# Forward-voltage drift from blocked diode area

**Lecturer:** A merged p-i-n Schottky diode made of 4H-SiC carries a surge current $I$ through an active area $A$. The area consists of $N$ identical cells, and each cell holds a p⁺ stripe and a Schottky stripe side by side under one anode metal. Expanded stacking faults then block $M$ of these cells. We want the rise in forward voltage when the same current $I$ is driven through the diode again.

**Student:** With some cells blocked there are two areas I could divide the current by. Which one defines the current density?

**Lecturer:** Both appear, so they get separate symbols. The original density is $J=I/A$, the current over the full active area. The density in an open cell after the faults have grown is $j$. The blocked fraction is $f=M/N$, with $0\le f<1$. Forward voltage and forward current are counted positive.

**Student:** Suppose two faults lie over the same cell. Does that cell count twice in $f$?

**Lecturer:** It counts once, because $M$ is a number of cells. If one fault covers a fraction $f_1$ and another covers $f_2$, the union obeys $f\le f_1+f_2$, with equality when they share no cell.

## The premises

**Student:** What do you assume about a cell? A merged diode has two kinds of contact, and a single diode law looks too simple for it.

**Lecturer:** The law describes the whole cell, with the current averaged over both stripes. Here is the full list of premises.

1. The cells are connected in parallel between two equipotential planes, so they share one voltage $V$.
2. A blocked cell carries no current, and the current of an open cell stays inside its own column.
3. Each open cell is on its bipolar branch, where the cell-averaged density $j$ and the voltage obey
$$V(j)=V_0+a\ln\frac{j}{J_0}+r\,j,\qquad a=\frac{nkT}{q}.$$
4. The quantities $T$, $n$, $V_0$, $J_0$ and $r$ are the same before and after the faults grow, and the branch covers all densities from $J$ to $J/(1-f)$.
5. The total current $I$ is the same before and after.

Here $k$ is the Boltzmann constant, $q>0$ the elementary charge, $T$ the absolute temperature and $n>0$ the ideality factor. The coefficient $r>0$ is a resistance times an area, so $rj$ is a voltage.

**Student:** You have two constants, $V_0$ and $J_0$. Can I determine both from a current-voltage curve?

**Lecturer:** No. Replace $J_0$ by another reference density $J_0'$, and replace $V_0$ by
$$V_0'=V_0+a\ln\frac{J_0'}{J_0}.$$
Then
$$V_0'+a\ln\frac{j}{J_0'}=V_0+a\ln\frac{J_0'}{J_0}+a\ln\frac{j}{J_0'}=V_0+a\ln\frac{j}{J_0},$$
and the curve is unchanged. One of the two constants can therefore be chosen freely at a given temperature, and the other follows from the curve.

## How the open cells share the current

**Student:** You will now say that the open cells share the current equally. Why should they? The cells next to a fault could take more of it.

**Lecturer:** Equal sharing follows from the premises. Differentiate the law:
$$\frac{dV}{dj}=\frac{a}{j}+r>0 .$$
The voltage increases strictly with density along the branch, so two different densities cannot belong to the same voltage. All open cells have the same voltage by premise 1 and obey the same law by premises 3 and 4. They therefore have the same density $j$, wherever they lie.

**Student:** And the current that used to flow through the blocked cells?

**Lecturer:** It has to pass through the open ones. Each cell has area $A/N$, and $N-M$ cells conduct. Conservation of current gives
$$I=(N-M)\frac{A}{N}\,j=(1-f)A\,j .$$
Since $I=JA$, the density in an open cell is
$$j=\frac{J}{1-f}.$$

## The voltage difference

**Student:** Then the resistive contribution to the drift is $rJ/(1-f)$.

**Lecturer:** That is the resistive voltage after blocking. The drift is a difference, so the original voltage must be subtracted. Before blocking,
$$V_{\rm before}=V_0+a\ln\frac{J}{J_0}+rJ,$$
and after blocking,
$$V_{\rm after}=V_0+a\ln\frac{J}{(1-f)J_0}+\frac{rJ}{1-f}.$$
In the difference $V_0$ cancels. The two logarithms combine to
$$\ln\frac{J}{(1-f)J_0}-\ln\frac{J}{J_0}=\ln\frac{1}{1-f},$$
so $J_0$ cancels too. The resistive terms give
$$\frac{rJ}{1-f}-rJ=rJ\,\frac{1-(1-f)}{1-f}=rJ\,\frac{f}{1-f}.$$
The result is
$$\boxed{\Delta V=\frac{nkT}{q}\ln\frac{1}{1-f}+rJ\,\frac{f}{1-f}}$$
with $J$ the original density, taken over the full area.

**Student:** I still have an objection. Removing a fraction $f$ of the area should scale the whole characteristic by $1-f$. Why is the new voltage not simply $V_{\rm before}/(1-f)$?

**Lecturer:** The characteristic does scale, but along the current axis. Hold the voltage at $V_{\rm before}$. Each open cell then keeps its density $J$, and the total current drops to $(1-f)I$. To restore the current $I$, the voltage must rise until the density in the open cells has climbed from $J$ to $J/(1-f)$. The rise is the integral of the slope along the branch:
$$\Delta V=\int_J^{J/(1-f)}\left(\frac{a}{x}+r\right)dx
=a\ln\frac{1}{1-f}+rJ\left(\frac{1}{1-f}-1\right).$$
This is the boxed result again. Dividing the voltage by $1-f$ would require $V$ to be proportional to $j$, and the law in premise 3 is not a proportionality.

## Small and large blocked fractions

**Student:** For a small fault, can I forget the logarithm and keep the resistance?

**Lecturer:** Compare the slopes at $f=0$. The derivative of the drift is
$$\frac{d\Delta V}{df}=\frac{a}{1-f}+\frac{rJ}{(1-f)^2},$$
which equals $a+rJ$ at $f=0$. To first order in $f$,
$$\Delta V\simeq f\,(a+rJ).$$
Both terms are linear in $f$ at this order, and their ratio is $rJ/a$. Whether the logarithm matters is decided by $rJ$ against $nkT/q$, and a small $f$ does not settle it.

**Student:** Does the linear formula err on the high side or the low side?

**Lecturer:** On the low side. Write $u=1/(1-f)$ and take $0<f<1$, so that $u>1$. In
$$\ln u=\int_1^u\frac{dx}{x}$$
the integrand lies between $1/u$ and $1$, hence
$$1-\frac1u<\ln u<u-1 .$$
In terms of $f$ this reads
$$f<\ln\frac{1}{1-f}<\frac{f}{1-f}.$$
We also have $f<f/(1-f)$. Multiply the logarithm by $a$, multiply $f/(1-f)$ by $rJ$, and add:
$$f\,(a+rJ)<\Delta V<(a+rJ)\frac{f}{1-f}.$$
The linear formula is the lower bound.

**Student:** So equal steps of fault growth do not give equal steps of drift?

**Lecturer:** They give growing steps. The second derivative,
$$\frac{d^2\Delta V}{df^2}=\frac{a}{(1-f)^2}+\frac{2rJ}{(1-f)^3},$$
is positive, so each further cell blocked at fixed $I$ costs more voltage than the one before it.

## Resistance that all the current shares

**Student:** I would read $r$ off the slope of the terminal characteristic at high current. Is there anything wrong with that?

**Lecturer:** It goes wrong when part of the resistance lies outside the cells. Let a resistance $R_c$, for example that of a lead, be in series with the whole diode. The terminal voltage before blocking is
$$U=V_0+a\ln\frac{J}{J_0}+rJ+R_cAJ,$$
and its slope is
$$\frac{dU}{dJ}=\frac{a}{J}+r+AR_c .$$
Even after you subtract $a/J$, the slope yields $r+AR_c$. The drift does not contain this sum. The voltage $R_cI$ is the same before and after, because $I$ is the same, and it cancels in $\Delta U=\Delta V$.

**Student:** So if I put $r+AR_c$ into the drift formula, I predict too much drift.

**Lecturer:** Yes, by $R_cI\,f/(1-f)$. The coefficient $r$ must contain the resistance whose current is squeezed into the open columns, and nothing that carries $I$ unchanged.

**Student:** Can the drift itself tell the two apart?

**Lecturer:** It can, if you take it at two currents with the same $f$, $T$ and $n$. As a function of $J$, the drift is a straight line:
$$\Delta V(J)=a\ln\frac{1}{1-f}+\left(\frac{rf}{1-f}\right)J .$$
Let the readings be $D_1$ at $J_1$ and $D_2$ at $J_2\ne J_1$, with premise 4 satisfied at both. The line through them meets $J=0$ at
$$D_0=\frac{J_2D_1-J_1D_2}{J_2-J_1}=a\ln\frac{1}{1-f}.$$
This yields
$$f=1-e^{-D_0/a}.$$
The slope of the line then gives $r$ when $f>0$, and $R_c$ has dropped out of both answers.

**Student:** But at $J=0$ the diode is not on its bipolar branch at all.

**Lecturer:** The intercept is a number computed from two readings on the branch. The derivation never applies the law at $J=0$.

## From a drift reading back to the blocked fraction

**Student:** Suppose I know $r$ and have one reading. The unknown $f$ sits both inside a logarithm and in a fraction. Do I have to guess and iterate?

**Lecturer:** The equation can be solved with the Lambert function $W$, defined for positive argument by $W(y)\,e^{W(y)}=y$ with $W(y)>0$. Set $b=rJ$ and keep $u=1/(1-f)$. Since $f/(1-f)=u-1$, the drift is
$$\Delta V=a\ln u+b(u-1).$$
Introduce $w=bu/a$, so that $\ln u=\ln w-\ln(b/a)$. Dividing the drift equation by $a$ and collecting the terms in $w$ gives
$$\ln w+w=\frac{\Delta V+b}{a}+\ln\frac{b}{a}.$$
Exponentiate both sides:
$$w\,e^{w}=\frac{b}{a}\exp\!\left(\frac{\Delta V+b}{a}\right).$$
Thus $w$ is the Lambert function of the right-hand side. With $f=1-1/u=1-b/(aw)$,
$$f=1-\frac{b}{a\,W\!\left[\dfrac{b}{a}\exp\!\left(\dfrac{\Delta V+b}{a}\right)\right]} .$$

**Student:** Could a second value of $f$ give the same drift?

**Lecturer:** No. The derivative $d\Delta V/df$ found above is positive for $0\le f<1$, so each drift belongs to one blocked fraction.

**Student:** And if I use the inflated coefficient $r+AR_c$ here?

**Lecturer:** Then you infer too small a fraction. At fixed $u>1$ the expression $a\ln u+rJ(u-1)$ grows with $r$, and at fixed $r$ it grows with $u$. For the same positive drift, a larger $r$ must be paired with a smaller $u$, and hence with a smaller $f$.

## Cells that are not completely blocked

**Student:** Premise 2 bothers me. Suppose a faulted cell still passes some current.

**Lecturer:** Then we replace that premise. Let a faulted cell carry a density $gj$ at the voltage reached after fault growth, where $j$ is the density of an open cell and $0\le g<1$. Current conservation becomes
$$J=(1-f)\,j+f\,g\,j,$$
so that
$$j=\frac{J}{1-f(1-g)} .$$
The open cells still obey the law in premise 3, and the subtraction goes through as before. The drift formula keeps its form with $f$ replaced by
$$f_{\rm eff}=f(1-g).$$

**Student:** So one drift reading cannot distinguish a few dead cells from many weak ones.

**Lecturer:** Correct. The reading fixes $f_{\rm eff}$, and since $f_{\rm eff}\le f$ it gives a lower bound on the faulted fraction.

## Where the extra power goes

**Student:** The total current is unchanged. Does the heating in the cells change by more than the voltage does?

**Lecturer:** In the open cells it does. For fully blocked cells, the total power dissipated in the cells rises by $I\Delta V$. The power per unit area of an open cell goes from $JV_{\rm before}$ to $jV_{\rm after}$. For $V_{\rm before}>0$ the ratio is
$$\frac{jV_{\rm after}}{JV_{\rm before}}=\frac{1}{1-f}\left(1+\frac{\Delta V}{V_{\rm before}}\right).$$
The first factor comes from the crowded current and the second from the raised voltage. Premise 4 holds $T$ fixed, so the two voltages are compared at equal temperature, before this extra power has changed it.

## A surge-current example

**Student:** Put numbers in, and tell me which of them belong to the material.

**Lecturer:** One does. The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016). We use the freedom in the reference constants to choose $V_0=E_g/q$. The remaining parameters describe a model diode, so the voltages below are the model's.

The given conditions are these:

- temperature $T=$ 450 K in both surge pulses
- active area $A=$ 0.1 cm²
- original density $J=$ 2000 A/cm², hence $I=$ 200 A
- blocked fraction $f=$ 0.2, with fully blocked cells

The assumed parameters are these:

- ideality factor $n=$ 2
- cell coefficient $r=$ 0.001 Ω cm²
- reference density $J_0=$ 100000 A/cm²
- common series resistance $R_c=$ 0.001 Ω

The bipolar branch is assumed to cover the densities from $J$ to $J/(1-f)$.

**Student:** Then $a=nkT/q$ is 0.0776 V, and the open cells carry 2500 A/cm² after blocking.

**Lecturer:** Now evaluate the drift term by term.

| Quantity | Value in V |
|---|---|
| Cell voltage before, $V_{\rm before}$ | 4.96 |
| Logarithmic part of the drift | 0.0173 |
| Resistive part of the drift | 0.500 |
| Total drift $\Delta V$ | 0.517 |
| Cell voltage after, $V_{\rm after}$ | 5.47 |

**Student:** The resistive part is the larger one, as it should be with $rJ=$ 2 V well above $a$. What does the linear formula give?

**Lecturer:** It gives $f(a+rJ)=$ 0.416 V, below the full result, as the bound requires.

Blocked fraction $f$ is varied in the plot of the full drift and the linear formula, with $T=$ 450 K, $J=$ 2000 A/cm², $n=$ 2 and $r=$ 0.001 Ω cm² held fixed. The two curves start together with the same slope, and the full drift then bends upward, so the linear formula falls further and further short as more cells are blocked.

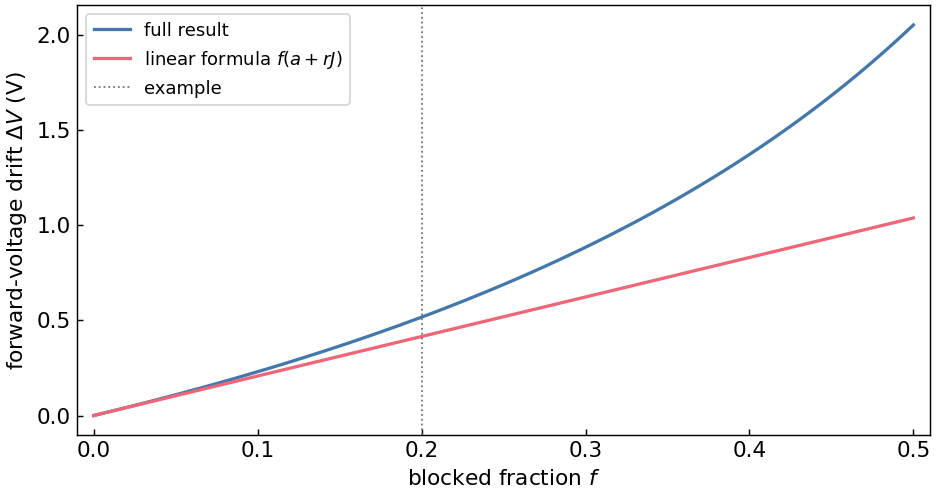

**Student:** And the common resistance?

**Lecturer:** It adds 0.200 V to the terminal voltage both before and after, and nothing to the drift. If you lumped it into $r$ and inverted the drift of 0.517 V, you would infer a blocked fraction of 0.186 instead of 0.2. With the correct $r$, the inversion returns 0.200.

**Student:** What happens to the heating?

**Lecturer:** The cells together dissipate an extra $I\Delta V=$ 103 W at this current, and the power per unit area in the open cells rises by a factor of 1.38. At the same total current of 200 A, the model diode's forward voltage has drifted upward by 0.517 V.